APPENDIX. FILM STRESS AND MELT VISCOSITY FROM THE GROWTH OF RIPPLES

A compressed silicon nitride film lies on a thin oxide layer that has softened into a viscous liquid. Beneath the oxide is a silicon wafer, taken as rigid. Shallow ripples imprinted in the film grow or decay during a hold at constant temperature. The task is to find the compressive stress σ in the film and the viscosity η of the oxide from the change in ripple amplitude.

1. Data

The readings below are made up for this exercise and rounded as data are. Each of five samples carries straight ripples of one period L. The amplitude a is measured before and after a hold of t = 1800 s, and R = a(t)/a(0) is the amplitude ratio.

Sample 1: L = 3000 nm, R = 0.47
Sample 2: L = 3500 nm, R = 2.21
Sample 3: L = 4000 nm, R = 2.45
Sample 4: L = 5000 nm, R = 1.83
Sample 5: L = 6000 nm, R = 1.39

The ratios have independent errors with a relative standard error u_R = 2 %, rounding included. The periods and the hold time are taken as free of error. The film thickness is h = 50 nm and the liquid depth is H = 60 nm, with independent standard errors of 1 nm and 1 nm.

One elastic parameter is needed as well. The plane-strain modulus of the model film is assumed to be Ē = 250 GPa, where Ē = E/(1 − ν²), E is Young's modulus and ν is Poisson's ratio. The inferred stress and viscosity are therefore those of the model with this modulus.

2. Growth law

Let x run along the wafer across the ripples and z upward from the wafer. The film deflection w(x, t) is positive upward. F = σh is the compressive force per unit width, positive in compression, and p is the excess pressure in the liquid.

The premises are as follows. The oxide is an incompressible Newtonian liquid without inertia. It sticks to the wafer and to the film, and the film has no tangential motion. The film is a thin elastic plate loaded by p and by a constant F; gravity, surface tension and the moment of the shear traction are left out. The deflection is small enough for linear equations, and with k = 2π/L both (kH)² and (kh)² are small compared with 1. At the shortest period these squares are 0.016 and 0.011.

In the lubrication limit the pressure does not vary across the depth, and the horizontal velocity v obeys η ∂²v/∂z² = ∂p/∂x. With v = 0 at z = 0 and z = H,

v = (1/2η) (∂p/∂x) z(z − H).

Integration over the depth gives the flux

q = −(H³/12η) ∂p/∂x.

Conservation of volume, ∂w/∂t = −∂q/∂x, then gives

∂w/∂t = (H³/12η) ∂²p/∂x².

The energy of the film per unit area is ½D(∂²w/∂x²)² − ½F(∂w/∂x)², with bending stiffness D = Ēh³/12. Its variation with respect to w balances the liquid pressure:

p = D ∂⁴w/∂x⁴ + F ∂²w/∂x².

For w = a(t) cos kx this is p = (Dk⁴ − Fk²)w. Where F > Dk², the pressure is lowered under a crest and liquid flows towards it. Substitution into the volume balance gives a(t) = a(0) exp(st) with

s(k) = H³k⁴(F − Dk²)/(12η).

The rate vanishes at k² = F/D; longer ripples grow and shorter ones decay. Its derivative is

ds/dk = H³k³(F/3 − Dk²/2)/η.

Between k = 0 and the cutoff the rate is positive, and it has one stationary point there. This point is therefore the maximum:

k_m² = (2/3)(F/D), s_m = H³F³/(3⁴ηD²).

3. What the rates can determine

Write the growth law as

s = Ak⁴ − Bk⁶, A = H³F/(12η), B = H³D/(12η).

If F, D and η are all multiplied by the same factor, A and B stay the same. Growth rates at any number of periods therefore cannot fix these three quantities separately, even when H is known. The measured thickness and the assumed modulus supply D, and the other two follow:

F = DA/B, η = H³D/(12B).

Inserting D = Ēh³/12 and σ = F/h gives the inversion formulas

σ = Ēh²A/(12B), η = ĒH³h³/(12²B).

4. Fit

Each ratio gives a rate s_i = (ln R_i)/t. To first order its error is δs_i = δR_i/(R_i t), so all five rates have the same standard error,

u_s = u_R/t = 1.1 × 10⁻⁵ s⁻¹.

Equal errors call for an unweighted least-squares fit. Define the sums over the samples

S_n = Σ k_i^n, b₄ = Σ s_i k_i⁴, b₆ = Σ s_i k_i⁶.

Setting the derivatives of Σ(s_i − Ak_i⁴ + Bk_i⁶)² with respect to A and B to zero gives

A S₈ − B S₁₀ = b₄,
A S₁₀ − B S₁₂ = b₆.

With Δ = S₈S₁₂ − S₁₀², the solution is

A = (S₁₂b₄ − S₁₀b₆)/Δ, B = (S₁₀b₄ − S₈b₆)/Δ.

By the Cauchy–Schwarz inequality Δ is positive as soon as two periods differ, so the solution is unique. The data give

A = 2.18 × 10⁻²⁸ m⁴ s⁻¹,
B = 5.46 × 10⁻⁴¹ m⁶ s⁻¹.

The measured and fitted rates are:

Sample 1: measured −4.19 × 10⁻⁴ s⁻¹, fitted −4.18 × 10⁻⁴ s⁻¹
Sample 2: measured 4.41 × 10⁻⁴ s⁻¹, fitted 4.35 × 10⁻⁴ s⁻¹
Sample 3: measured 4.98 × 10⁻⁴ s⁻¹, fitted 5.06 × 10⁻⁴ s⁻¹
Sample 4: measured 3.36 × 10⁻⁴ s⁻¹, fitted 3.28 × 10⁻⁴ s⁻¹
Sample 5: measured 1.83 × 10⁻⁴ s⁻¹, fitted 1.90 × 10⁻⁴ s⁻¹

The sum of squared residuals divided by u_s² is χ² = 1.69. Two parameters are fitted to five rates, so its expectation is 3 if the growth law and the stated errors hold. The value found lies below this expectation and gives no ground to reject the model.

The least-squares fit of the growth law to the five rates is plotted against the period L, with A and B fixed at the fitted values and the measured rates taken from the hold of 1800 s. The curve crosses zero between the first two periods, rises to a maximum and then falls off more gradually towards long periods. The measured rates lie close to it on both sides of the maximum.

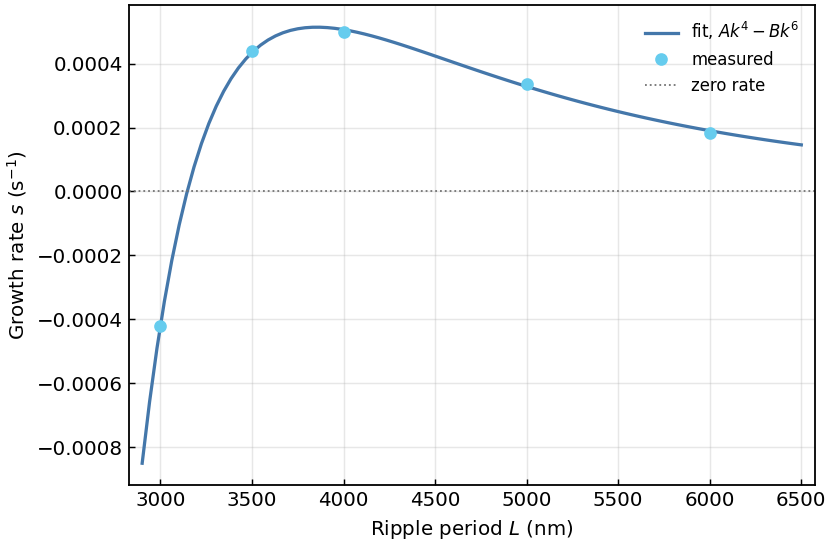

5. Inferred parameters

The bending stiffness is D = 2.60 × 10⁻¹² N m. The inversion formulas then give

F = 10.4 N/m,
σ = 208 MPa (compressive),
η = 8.58 × 10⁵ Pa s.

The cutoff period, 2π√(B/A), is 3150 nm. It lies between the periods of the first two samples, in accord with the decay of the first and the growth of the second. The fastest-growing period is longer by the factor √(3/2):

L_m = 2π√(3/2) √(B/A) = 3850 nm.

Its growth rate, written in the fitted coefficients, is

s_m = 4A³/(3³B²) = 5.14 × 10⁻⁴ s⁻¹.

6. Errors from the amplitude ratios

A and B are linear in the rates. Let X be the matrix with rows (k_i⁴, −k_i⁶), and let N = XᵀX. The fitted pair is N⁻¹Xᵀs, so independent rate errors of variance u_s² give it the covariance matrix u_s²N⁻¹XᵀXN⁻¹ = u_s²N⁻¹. Inverting N yields

var A = u_s²S₁₂/Δ, var B = u_s²S₈/Δ, cov(A, B) = u_s²S₁₀/Δ.

In relative form, let

V_A = var A/A², V_B = var B/B², C_AB = cov(A, B)/(AB).

The relative standard errors are √V_A = 1.28 % and √V_B = 1.27 %. The correlation coefficient of A and B is 0.985. Since δ ln(A/B) = δA/A − δB/B,

var ln(A/B) = V_A + V_B − 2C_AB.

The square root is 0.22 %. Dropping the covariance would give 1.8 %, a larger value. The positive covariance makes A and B tend to err in the same direction, and much of the error cancels in their ratio.

The fastest period depends on √(B/A), so its relative error is half that of A/B, or 0.11 %. For its rate, δ ln s_m = 3δA/A − 2δB/B, hence

var ln s_m = 9V_A + 4V_B − 12C_AB,

which gives a relative error of 1.4 %.

7. Errors of stress and viscosity

Taking logarithms of the inversion formulas and then differentials gives

δσ/σ = δĒ/Ē + 2δh/h + δA/A − δB/B,
δη/η = δĒ/Ē + 3δH/H + 3δh/h − δB/B.

Let r_h and r_H be the relative standard errors of h and H. They are independent of each other and of the amplitude ratios. At fixed Ē,

var ln σ = 4r_h² + V_A + V_B − 2C_AB,
var ln η = 9r_H² + 9r_h² + V_B.

The results with their standard errors are

σ = 208 ± 8.3 MPa,
η = 8.58 × 10⁵ ± 6.8 × 10⁴ Pa s.

The amplitude ratios contribute 0.31 % of the variance of ln σ; the thickness contributes the rest. For this data set a better thickness measurement therefore improves the stress more than better amplitude ratios can.

The two results share the errors of h and B, so they are correlated:

cov(ln σ, ln η) = 6r_h² + V_B − C_AB.

The correlation coefficient is 0.76. An error in the assumed modulus also enters both results, each time with coefficient 1. It cancels in their quotient,

σ/η = (12/H³)(A/h) = 242 s⁻¹,

whose variance is

var ln(σ/η) = 9r_H² + r_h² + V_A.

The relative standard error of the quotient is 5.5 %, and this value does not depend on Ē.

8. A shared calibration error

Suppose all five ratios are too large by the same small fraction δ. Every rate is then too large by δ/t to first order. Replacing s_i by δ/t in the solution of the fit gives the relative shifts g_Aδ and g_Bδ of A and B, with

g_A = (S₁₂S₄ − S₁₀S₆)/(ΔtA) = 0.913,
g_B = (S₁₀S₄ − S₈S₆)/(ΔtB) = 0.725.

The inferred stress shifts by the fraction (g_A − g_B)δ = 0.19 δ, and the viscosity by −g_Bδ. For these periods the stress is the less sensitive of the two.

An error in the hold time acts differently. It multiplies all rates by one factor, so A/B and the stress stay unchanged. Since B is proportional to 1/t, the inferred viscosity is proportional to the hold time used.